**Student:** A ring stores light for a while, so modulating its index should give a plain low-pass response set by the photon lifetime. Why would I need more than that?

**Lecturer:** Because the output is the interference of the light leaving the ring with the light passing it by. Let me state the premises, and then we can see what that interference does.

- The ring has one travelling-wave resonance near the laser frequency $\omega$, one bus waveguide and no backscattering.
- Fields vary as $e^{+i\omega t}$, and this factor is removed. $|A(t)|^2$ is the photon number in the ring, $|S|^2$ the constant incident photon flux, and $|S_{\rm out}|^2$ the output flux. Power means flux times $\hbar\omega$.
- The amplitude decays at the rate $\gamma=\gamma_i+\gamma_e$, with $\gamma_i$ from intrinsic loss and $\gamma_e$ from the coupler. Both are positive and constant in time.
- The resonance frequency is $\omega_r(t)=\omega_{r0}+\delta(t)$ with real $\delta$, and the detuning is $\Delta=\omega-\omega_{r0}$.
- Before $t=0$ we have $\delta=0$ and the ring is in its steady state.

The equations are then

$$\frac{dA}{dt}=-(\gamma+i\Delta)A+i\delta(t)A+\kappa S,\qquad S_{\rm out}=S-\kappa' A .$$

The phase references are chosen so that the directly transmitted field has coefficient 1 and $\kappa$ is real and positive.

## Fixing the coupling

**Student:** You have put in two coupling constants. Are they free?

**Lecturer:** No, counting photons fixes them. For real $\kappa'$, the two equations give

$$\frac{d|A|^2}{dt}=-2\gamma|A|^2+2\kappa\,\mathrm{Re}(A^*S),$$

$$|S_{\rm out}|^2=|S|^2-2\kappa'\,\mathrm{Re}(A^*S)+\kappa'^2|A|^2 .$$

Let the coupler be lossless. Then photons disappear through intrinsic loss alone, and for every $A$ and $S$

$$|S_{\rm out}|^2=|S|^2-2\gamma_i|A|^2-\frac{d|A|^2}{dt}.$$

Comparing the terms in $\mathrm{Re}(A^*S)$ gives $\kappa'=\kappa$. Comparing the terms in $|A|^2$ gives $\kappa^2=2\gamma-2\gamma_i=2\gamma_e$. So $\kappa=\kappa'=\sqrt{2\gamma_e}$. Keep the photon balance in mind, because it will explain the final result.

**Student:** But I modulate an index, not a frequency. Where does the index enter?

**Lecturer:** Through the resonance condition. For a ring of circumference $L$ and mode number $m$,

$$\frac{\omega_r\,n_{\rm eff}(\omega_r)\,L}{c}=2\pi m .$$

Let the effective index change by $\Delta n(t)$ equally all round the ring, and slowly enough that $\omega_r(t)$ is the resonance belonging to the momentary index. To first order,

$$\delta\left(n_{\rm eff}+\omega\frac{dn_{\rm eff}}{d\omega}\right)_{\omega_{r0}}+\omega_{r0}\,\Delta n=0
\quad\Rightarrow\quad
\delta(t)=-\frac{\omega_{r0}}{n_g}\,\Delta n(t),$$

where the bracket is the group index $n_g$. The factor between $\delta$ and $\Delta n$ is constant, so it cancels from a normalised transfer function.

## Linearising

**Student:** The term $i\delta A$ is a product of two time-dependent quantities. A transfer function needs a linear system.

**Lecturer:** So we expand around the steady state. With $\delta=0$ and $dA/dt=0$,

$$A_0=\frac{\sqrt{2\gamma_e}\,S}{\gamma+i\Delta},\qquad
S_0=S-\sqrt{2\gamma_e}A_0=S\,\frac{\gamma_i-\gamma_e+i\Delta}{\gamma+i\Delta}.$$

Write $A=A_0+A_1+R$, where $A_1$ is defined as the solution of

$$\frac{dA_1}{dt}=-(\gamma+i\Delta)A_1+i\delta(t)A_0,\qquad A_1(0)=0 .$$

**Student:** And you simply throw $R$ away?

**Lecturer:** We bound it first. Subtracting the equations for $A_0$ and $A_1$ from the full one leaves

$$\frac{dR}{dt}=-(\gamma+i\Delta-i\delta)R+i\delta A_1,\qquad R(0)=0 .$$

Let $|\delta(t)|\le\delta_m$. In both equations the undriven solution shrinks in modulus as $e^{-\gamma t}$, since a real $\delta$ changes its phase alone. Integrating the driving terms with this weight gives

$$|A_1|\le\frac{\delta_m}{\gamma}|A_0|,\qquad |R|\le\left(\frac{\delta_m}{\gamma}\right)^2|A_0| .$$

Thus $R$ is of second order in $\delta_m/\gamma$, and the small-signal response follows from $A_1$.

## The transfer function

**Student:** Then I take the Laplace transform of $A_1$, and for the power I need its conjugate. Do I conjugate the transform?

**Lecturer:** Not for complex $s$, because that would conjugate $s$ as well. Conjugate the differential equation first and transform afterwards. With $\tilde\delta(s)=\int_0^\infty e^{-st}\delta(t)\,dt$ and real $\delta$,

$$\widetilde{A_1}(s)=\frac{iA_0\,\tilde\delta(s)}{s+\gamma+i\Delta},\qquad
\widetilde{A_1^*}(s)=\frac{-iA_0^*\,\tilde\delta(s)}{s+\gamma-i\Delta}.$$

The first-order change of the output flux is

$$P_1=S_0^*S_1+S_0S_1^*,\qquad S_1=-\sqrt{2\gamma_e}\,A_1 .$$

For the first product we need

$$\sqrt{2\gamma_e}\,S_0^*A_0=|S|^2\,\frac{2\gamma_e(\gamma_i-\gamma_e-i\Delta)}{\gamma^2+\Delta^2},$$

and for the second its conjugate. Define $H(s)=\widetilde{P_1}(s)/(|S|^2\tilde\delta(s))$. Then

$$H(s)=-\frac{2i\gamma_e}{\gamma^2+\Delta^2}\left[\frac{\gamma_i-\gamma_e-i\Delta}{s+\gamma+i\Delta}-\frac{\gamma_i-\gamma_e+i\Delta}{s+\gamma-i\Delta}\right].$$

**Student:** That looks complex, although the flux is real.

**Lecturer:** Put the bracket over a common denominator. Its numerator is a number minus its conjugate when $s$ is real:

$$(\gamma_i-\gamma_e-i\Delta)(s+\gamma-i\Delta)-(\gamma_i-\gamma_e+i\Delta)(s+\gamma+i\Delta)$$
$$=-2i\Delta\,(s+\gamma+\gamma_i-\gamma_e)=-2i\Delta\,(s+2\gamma_i).$$

The last step uses $\gamma=\gamma_i+\gamma_e$. Since $(-2i\gamma_e)(-2i\Delta)=-4\gamma_e\Delta$,

$$H(s)=-\frac{4\gamma_e\Delta\,(s+2\gamma_i)}{(\gamma^2+\Delta^2)\left[(s+\gamma)^2+\Delta^2\right]} .$$

At $s=0$ this is

$$H(0)=-\frac{8\gamma_i\gamma_e\Delta}{(\gamma^2+\Delta^2)^2}.$$

For $\Delta\neq0$ we may divide:

$$\boxed{\frac{H(s)}{H(0)}=\left(1+\frac{s}{2\gamma_i}\right)\frac{\gamma^2+\Delta^2}{(s+\gamma)^2+\Delta^2}}$$

**Student:** Can I check $H(0)$ without all this machinery?

**Lecturer:** Yes, with the static transmission

$$T=\frac{|S_0|^2}{|S|^2}=\frac{(\gamma_i-\gamma_e)^2+\Delta^2}{\gamma^2+\Delta^2}.$$

A slow rise $\delta$ of the resonance lowers the detuning by $\delta$, so $H(0)=-dT/d\Delta$. Differentiating, and using $\gamma^2-(\gamma_i-\gamma_e)^2=4\gamma_i\gamma_e$, reproduces $H(0)$ with its sign.

## Where the zero comes from

**Student:** The denominator I accept: it is the ring's decay and its beat with the laser. But the zero at $s=-2\gamma_i$ bothers me. Why does the intrinsic loss set it, and not the total decay rate?

**Lecturer:** Return to the photon balance. Let $U_1=A_0^*A_1+A_0A_1^*$ be the first-order change of the stored photon number. The incident flux is constant, so

$$\widetilde{P_1}(s)=-(s+2\gamma_i)\,\widetilde{U_1}(s),\qquad
\widetilde{U_1}(s)=\frac{2\Delta\,|A_0|^2\,\tilde\delta(s)}{(s+\gamma)^2+\Delta^2}.$$

The output falls for two reasons: more photons are being lost in the ring, which gives $2\gamma_i$, or photons are being added to the store, which gives $s$. Inserting $|A_0|^2=2\gamma_e|S|^2/(\gamma^2+\Delta^2)$ returns $H(s)$. The response of $U_1$ has no zero at any finite $s$. The output contains the time derivative of $U_1$ too, and this gives the factor $s+2\gamma_i$.

**Student:** So for $\gamma_i\to0$ nothing happens at low frequency?

**Lecturer:** At $s=0$, correct. A lossless all-pass ring transmits the full flux at every static detuning, so $H(0)\to0$. At nonzero frequency the filling and emptying of the ring still modulates the output.

## One half-linewidth off resonance

**Student:** Let me have a bandwidth, then. I bias the laser one half-linewidth from resonance.

**Lecturer:** The stored photon number is proportional to $1/(\gamma^2+\Delta^2)$, so it is halved at $\Delta=\pm\gamma$. Both poles of $H$ have real part $-\gamma$, so a sinusoidal drive settles to a steady response given by $s=i\Omega$. With

$$u=\frac{\Omega^2}{\gamma^2},\qquad b=\frac{\gamma^2}{4\gamma_i^2},$$

the squared modulus of $(i\Omega+\gamma)^2+\gamma^2$ is $(2\gamma^2-\Omega^2)^2+4\gamma^2\Omega^2=4\gamma^4+\Omega^4$. Hence

$$\left|\frac{H(i\Omega)}{H(0)}\right|^2=\frac{4(1+bu)}{4+u^2}.$$

The derivative with respect to $u$ has the sign of $4b-2u-bu^2$. This is positive at $u=0$ and decreases for $u>0$, so there is one maximum, at

$$u_p=\frac{\sqrt{1+4b^2}-1}{b}.$$

Define the bandwidth by $|H(i\Omega)|^2=|H(0)|^2/2$. This requires $u^2-8bu-4=0$. The product of the two roots is negative, so one root is positive:

$$u_B=4b+\sqrt{16b^2+4}.$$

Without the zero, the condition would be $4/(4+u^2)=1/2$, or $u=2$.

The bandwidth condition, with and without the zero, is drawn here as the crossing of $|H(i\Omega)/H(0)|$ with the half-power line, at $\Delta=\pm\gamma$ and for $\gamma_i=\gamma/2$ ($b=1$) and $\gamma_i=\gamma/4$ ($b=4$). With the zero, the response first rises above its low-frequency value and crosses the line at a higher frequency. At fixed $\gamma$, the smaller intrinsic loss gives both the higher maximum and the larger bandwidth.

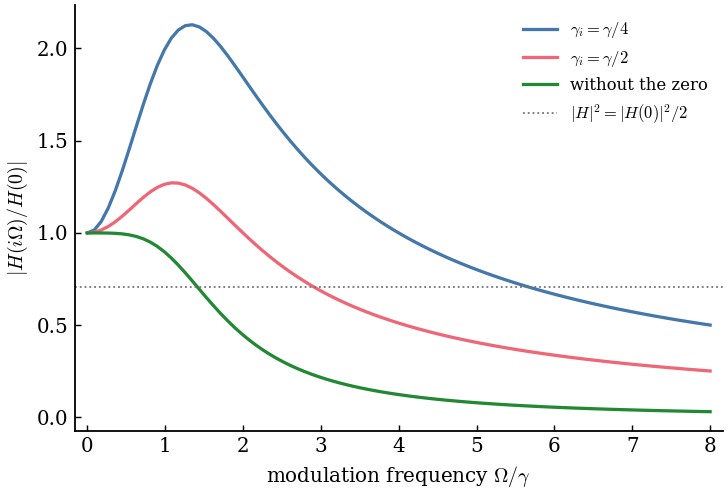

## Numbers for an overcoupled depletion ring

**Student:** Show me that on a silicon depletion ring.

**Lecturer:** We take a model ring in which the depletion junction supplies $\Delta n(t)$. The response of the electrical circuit is not part of $H$. The laser wavelength is 1550 nm and the drive frequency 30 GHz. The assumed quality factors are $Q_i=$ 20000 for intrinsic loss and $Q_e=$ 8000 for coupling, with the convention $\gamma_{i,e}=\omega/(2Q_{i,e})$. We also assume a group index of 4 and an index amplitude of 10⁻⁵.

The rates are

- $\gamma_i/2\pi=$ 4.84 GHz,
- $\gamma_e/2\pi=$ 12.1 GHz,
- $\gamma/2\pi=$ 16.9 GHz.

Since $\gamma_e>\gamma_i$, the ring is overcoupled. We set $\Delta=+\gamma$, which puts the laser above the resonance. Then $b=$ 3.06, and the formulas give

| Quantity | Value |
|---|---|
| Frequency of the maximum | 22.1 GHz |
| $\lvert H/H(0)\rvert$ at the maximum | 1.90 |
| $\lvert H/H(0)\rvert$ at the drive frequency | 1.75 |
| Bandwidth | 84.0 GHz |
| Bandwidth without the zero | 23.9 GHz |

**Student:** I still object. You divide by $H(0)$, and overcoupling makes $H(0)$ small. Is the large bandwidth just a poor reference value?

**Lecturer:** Compare with a critically coupled ring, $\gamma_i=\gamma_e=\gamma/2$, at the same $\gamma$ and $\Delta$. The denominators of $H$ are equal, so the ratio of the responses, overcoupled to critical, is

$$\rho(\Omega)=\frac{2\gamma_e}{\gamma}\sqrt{\frac{\Omega^2+4\gamma_i^2}{\Omega^2+\gamma^2}},\qquad \rho(0)=\frac{4\gamma_i\gamma_e}{\gamma^2}.$$

Here $\rho(0)=$ 0.816, while at the drive frequency $\rho=$ 1.31. So part of your objection stands: the reference value is lower. But at the drive frequency the overcoupled model ring also has the larger absolute response.

**Student:** And is the drive small enough for a linear answer?

**Lecturer:** The frequency amplitude is $\delta_m/2\pi=$ 0.483 GHz, so $\varepsilon=\delta_m/\gamma=$ 0.0286. The output flux oscillates with amplitude $|H(i\Omega)|\,\delta_m=$ 0.0204 of the incident flux. With $q=2\gamma_e/\sqrt{\gamma^2+\Delta^2}$, the bounds on $A_1$ and $R$ limit everything left out of the output flux, again relative to the incident flux, to

$$q^2(\varepsilon+\varepsilon^2)^2+2\sqrt{T}\,q\,\varepsilon^2=\ $$ 0.00215.

This lies below the oscillation itself. For this model ring, the drive at 30 GHz therefore produces 1.75 times the output modulation that the same index amplitude produces in the low-frequency limit, to first order in $\varepsilon$.